Appendix A. Yield stress and thermal parameters of a grease inferred from its terminal bond line

A.1 Model and terminal bond line

A layer of alumina-filled grease of thickness h, the bond line, lies between a flat circular processor lid of radius R and a flat base. Both are rigid and stay parallel. From time t = 0 a constant load F presses on the lid, so that the mean pressure is P = F/(πR²), and the gap closes at the speed V = −dh/dt. The grease fills the gap out to the radius R; the surplus leaves at the rim and carries no load. Pressures are counted from the ambient pressure.

The grease is modelled as a homogeneous, incompressible Bingham fluid with a constant yield stress τ_y and a constant plastic viscosity η. Its shear rate is (|τ| − τ_y)/η where the shear stress τ exceeds τ_y in magnitude, and zero elsewhere. It does not slip at the walls, and its filler neither jams nor separates. The thin-gap equations are adopted, with h ≪ R: the pressure p depends on the radius r alone and vanishes at the rim, and normal-stress differences, inertia, gravity and surface tension are omitted. All results below rest on these premises.

Let z be the distance from the midplane and G = −dp/dr. The radial force balance ∂τ/∂z = dp/dr, with τ = 0 on the midplane, gives |τ| = G|z|. The wall stress is therefore Gh/2. Where the grease flows, write it as τ_y(1 + s) with s > 0; the sheared region is then h/[2(1 + s)] < |z| ≤ h/2.

The flow q per unit circumference is the integral of the radial velocity across the gap. Integration by parts, with zero velocity at the walls, turns it into twice the integral of z times the shear rate over the upper sheared region:

q = (2/η) ∫ z(Gz − τ_y) dz = (τ_y h²/4η) s²(1 + 2s/3)/(1 + s)².   (A1)

Conservation of volume inside the radius r requires 2πrq = πr²V. With ξ = r/R this becomes

s²(1 + 2s/3)/(1 + s)² = wξ,   w = 2ηVR/(τ_y h²).   (A2)

The left side starts from zero, has the positive derivative (2/3)[1 − (1 + s)⁻³] and grows without bound. Each V > 0 thus fixes one s at each radius, and s falls to zero with V.

The mean pressure follows from another integration by parts, using p(R) = 0 and G = 2τ_y(1 + s)/h:

P = (2/R²) ∫₀ᴿ p r dr = (1/R²) ∫₀ᴿ G r² dr = (2τ_y R/3h)(1 + ⟨s⟩),   (A3)

where ⟨s⟩ = 3∫₀¹ ξ² s dξ is a weighted mean over the disc. Motion requires ⟨s⟩ > 0. The layer therefore thins while h exceeds the terminal bond line

h∞ = 2τ_y R/(3P),   (A4)

and V tends to zero as h approaches this value. In that limit the wall stress equals τ_y at every radius and the pressure is the cone p = 3P(1 − r/R). The viscosity has dropped out of (A4), so terminal thicknesses carry information on τ_y and none on η.

A.2 Thinning left after a finite time

A reading is taken after a finite time, so a bound on the excess Δ = h − h∞ is needed. The initial gap is taken to exceed h∞. Put δ = Δ/h∞; by (A3) and (A4), δ = ⟨s⟩. Equation (A2) can be written as

s = √(wξ) φ(s),   φ(s) = (1 + s)/√(1 + 2s/3).

For s ≥ 0 one has 1 ≤ φ ≤ 1 + 2s/3, because both

(1 + s)² − (1 + 2s/3) = 4s/3 + s²,
(1 + 2s/3)³ − (1 + s)² = s²/3 + 8s³/27

are non-negative. Take the weighted mean, with ⟨√ξ⟩ = 6/7 and ⟨s√ξ⟩ ≤ δ:

(6/7)√w ≤ δ ≤ (6/7 + 2δ/3)√w ≤ (6/7)(1 + δ)√w.

Since δ/(1 + δ) = Δ/h, the quantity √w lies between 7Δ/(6h) and 7Δ/(6h∞). Inserting the definition of w and using d(1/Δ)/dt = V/Δ² gives

1/B ≤ d(1/Δ)/dt ≤ (h/h∞)²/B,   B = 72ηR/(49τ_y).   (A5)

The upper bound keeps 1/Δ finite at finite times, and the lower bound makes it exceed t/B. Hence

0 < Δ < B/t   (A6)

for any load and any initial gap above h∞. As h tends to h∞ the two bounds in (A5) meet, so tΔ tends to B, which does not depend on the load.

A.3 The data

The readings in Table A1 are made for the exercise and describe a model grease under a lid of radius R = 10 mm. Each of n = 5 specimens is held at its load for 15000 s, and two quantities are then read. The first is the position y of a displacement gauge, which equals h plus an unknown zero offset y₀ common to all specimens. The second is the area-specific thermal resistance θ of the joint, the temperature drop across it divided by the heat flux.

Table A1. Loads and readings; P is calculated from F and R.

F (N)     P (kPa)     y (μm)     θ (mm² K/W)
12     38.2     115.7     38.2
16     50.9     87.8     30.1
24     76.4     61.7     21.6
40     127.3     39.2     14.5
60     191.0     29.1     11.4

The errors of the readings, rounding included, are independent and Gaussian with zero mean and standard deviations σ_y = 0.5 μm and σ_θ = 0.2 mm² K/W. The scales of y and θ are taken as correct. The loads share a calibration error with a standard deviation of 1.0 %, and the radius has a standard error of 0.05 mm; these two errors are independent of each other and of the reading errors.

Heat is taken to cross the layer in one dimension, so that θ = θ_c + h/k. The conductivity k and the sum θ_c of the two contact resistances are taken to be independent of load and thickness. The unknowns are τ_y, y₀, k and θ_c.

A.4 Estimators and their errors

The fit sets h = h∞; Section A.6 bounds the bias that this causes. With x = 1/P, equation (A4) turns both sets of readings into straight lines:

y = y₀ + Ax,   A = 2τ_y R/3,
θ = θ_c + Cx,   C = A/k.   (A7)

The thermal readings determine θ_c and the ratio τ_y/k. The gauge readings separate the two factors of that ratio:

τ_y = (3/2)(A/R),   k = A/C.   (A8)

Consider either line, Y = a + bx, with readings Yᵢ of standard deviation σ. Let x̄ be the mean of the xᵢ and S = Σ(xᵢ − x̄)². Setting the derivatives of Σ(Yᵢ − a − bxᵢ)² with respect to a and b to zero gives

b = ΣcᵢYᵢ,   cᵢ = (xᵢ − x̄)/S,
a = ΣgᵢYᵢ,   gᵢ = 1/n − x̄cᵢ.   (A9)

The weights obey Σcᵢ = 0, Σcᵢxᵢ = 1, Σgᵢ = 1 and Σgᵢxᵢ = 0, so both estimators are unbiased for a straight line. They are linear in independent readings, and their variances and covariance are σ² times Σcᵢ², Σgᵢ² and Σcᵢgᵢ:

var b = σ²/S,   var a = σ²(1/n + x̄²/S),   cov(a, b) = −σ²x̄/S.   (A10)

The relative standard errors of the two slopes are thus u_A = σ_y/(A√S) and u_C = σ_θ/(C√S). Errors in derived quantities are propagated to first order. The slopes come from independent readings, and dk/k = dA/A − dC/C, so

(σ_k/k)² = u_A² + u_C².   (A11)

The calibration errors act on all points together. Suppose the loads used in the analysis are too large by the fraction ε_F and the radius by the fraction ε_R. Every xᵢ = πR²/Fᵢ then changes by the fraction 2ε_R − ε_F. A common rescaling of x leaves the intercepts unchanged and changes both slopes by the fraction ε_F − 2ε_R, which cancels in k. In τ_y the explicit factor 1/R of (A8) raises the change to ε_F − 3ε_R. With u_F and u_R the relative standard errors of load and radius, the standard error σ_τ of the yield stress obeys

(σ_τ/τ_y)² = u_A² + u_F² + 9u_R².   (A12)

A.5 Inferred parameters

The loads of Table A1 give x̄ = 14.40 MPa⁻¹ and S = 294.7 MPa⁻². With one standard error quoted throughout, the slopes and their reading errors are

A = (4.136 ± 0.029) μm MPa,
C = (1.289 ± 0.012) mm² K MPa/W.

Equations (A8) to (A12) then give

τ_y = (620 ± 12) Pa,
y₀ = (7.15 ± 0.48) μm,
k = (3.207 ± 0.037) W/(m K),
θ_c = (4.59 ± 0.19) mm² K/W.

The sums of squared residuals, divided by the respective σ², are χ² = 3.3 for the gauge and χ² = 3.2 for the resistance. Under the model each follows a chi-squared distribution with n − 2 = 3 degrees of freedom, whose mean is 3 and whose standard deviation is √6. Both values lie within one standard deviation of the mean, so the readings are consistent with (A7).

The inferred terminal bond line runs from 108.3 μm at the lowest load to 21.7 μm at the highest. The largest ratio h∞/R is 0.011, in keeping with the premise h ≪ R.

The inverse pressure x = 1/P is the abscissa of the figure, which shows the gauge readings of Table A1 and their fitted line for the lid of radius R = 10 mm. The slope A gives τ_y = 620 Pa, and the intercept is the gauge offset y₀ = 7.15 μm. The terminal bond line h∞ of (A4) lies below the fitted line by this offset and passes through the origin.

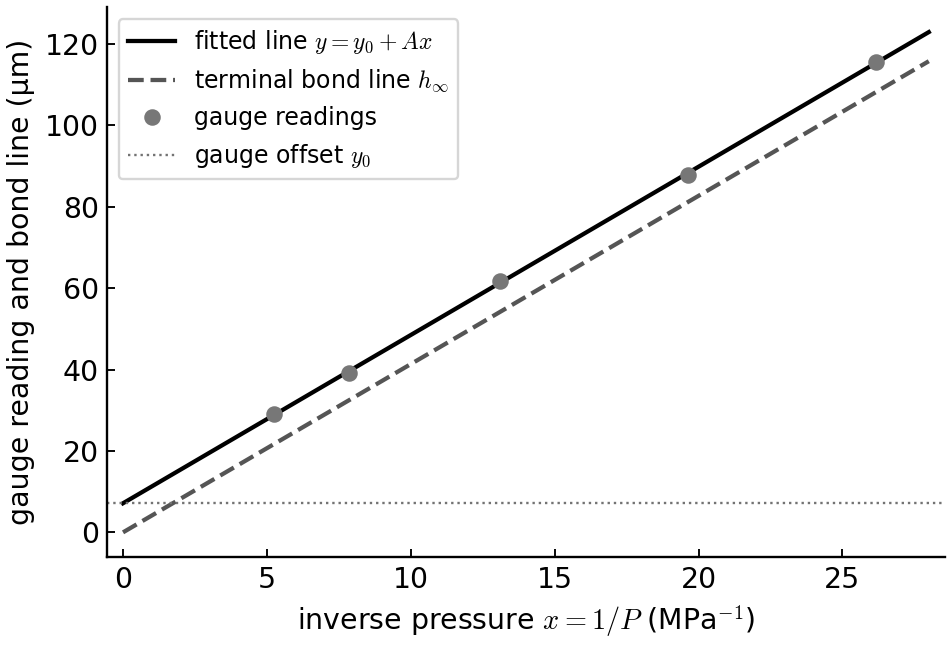

The three contributions to the relative error of τ_y are 0.70 % from the gauge, 1.00 % from the load and 1.50 % from the radius. They add in quadrature to 1.94 %. The radius contributes most, and repeated gauge readings cannot bring the total below the 1.80 % set by the two calibrations.

The law (A4) also supplies the zero of thickness needed for θ_c. Eliminating x from (A7) gives

θ = (θ_c − y₀/k) + y/k.

Extrapolating θ to a gauge reading of zero would therefore yield 2.36 mm² K/W, which falls short of θ_c by y₀/k = 2.23 mm² K/W. Extrapolating to 1/P = 0 yields θ_c itself, because h∞ vanishes there whatever the gauge offset.

A.6 Bias from the finite hold

Specimen i retains an excess Δᵢ, which adds Δᵢ to its gauge reading and Δᵢ/k to its resistance. By (A9), A shifts by ΣcᵢΔᵢ and C by the same amount divided by k. Both slopes change by the same factor, so their ratio k acquires no bias from this source. The contact resistance shifts by ΣgᵢΔᵢ/k.

By (A6) every Δᵢ lies between zero and Δ_m = B/t, with t the hold time. Since Σcᵢ = 0, the positive cᵢ add up to Σ|cᵢ|/2, as do the magnitudes of the negative ones. Since Σgᵢ = 1, the positive gᵢ add up to (1 + Σ|gᵢ|)/2 and outweigh the negative ones. It follows that

|shift of τ_y|/τ_y ≤ (Δ_m/A) Σ|cᵢ|/2,
|shift of θ_c| ≤ Δ_m(1 + Σ|gᵢ|)/(2k).   (A13)

For an assumed plastic viscosity η = 100 Pa s and the inferred yield stress, the model gives B = 2.37 mm s and Δ_m = 0.16 μm. The bounds (A13) are then 0.22 % for τ_y and 0.070 mm² K/W for θ_c. Each is less than half the corresponding standard error from the readings, and both scale as η/t.

An excess Δ₀ common to all specimens, such as the long-time form B/t, leaves both slopes unchanged because Σcᵢ = 0. It adds Δ₀ to y₀ and Δ₀/k to θ_c and leaves no trace in the residuals. Readings at a single hold time cannot distinguish it from a gauge offset combined with a contact resistance.

A.7 Load for a prescribed resistance

A terminal resistance θ* > θ_c is reached at x* = (θ* − θ_c)/C, that is, at the load

F* = πR²C/(θ* − θ_c).   (A14)

Errors in the fitted line change x* by −(dθ_c + x* dC)/C. Inserting the variances and the covariance (A10) gives

var x* = (σ_θ/C)² [1/n + (x* − x̄)²/S].   (A15)

The gauge readings do not enter. An error in the radius cancels from F*, because the fitted C varies as R⁻², while the load calibration passes through unchanged. The relative variance of F* is therefore (var x*)/x*² + u_F².

For θ* = 12 mm² K/W the mean pressure is 174 kPa and the terminal bond line is Ax* = 23.8 μm. The reading errors contribute 1.8 % to the relative error of the load. Leaving out the negative covariance of θ_c and C would overstate this contribution as 2.7 %. With the calibration included, the required load is F* = (54.7 ± 1.1) N, which lies within the range of loads in Table A1.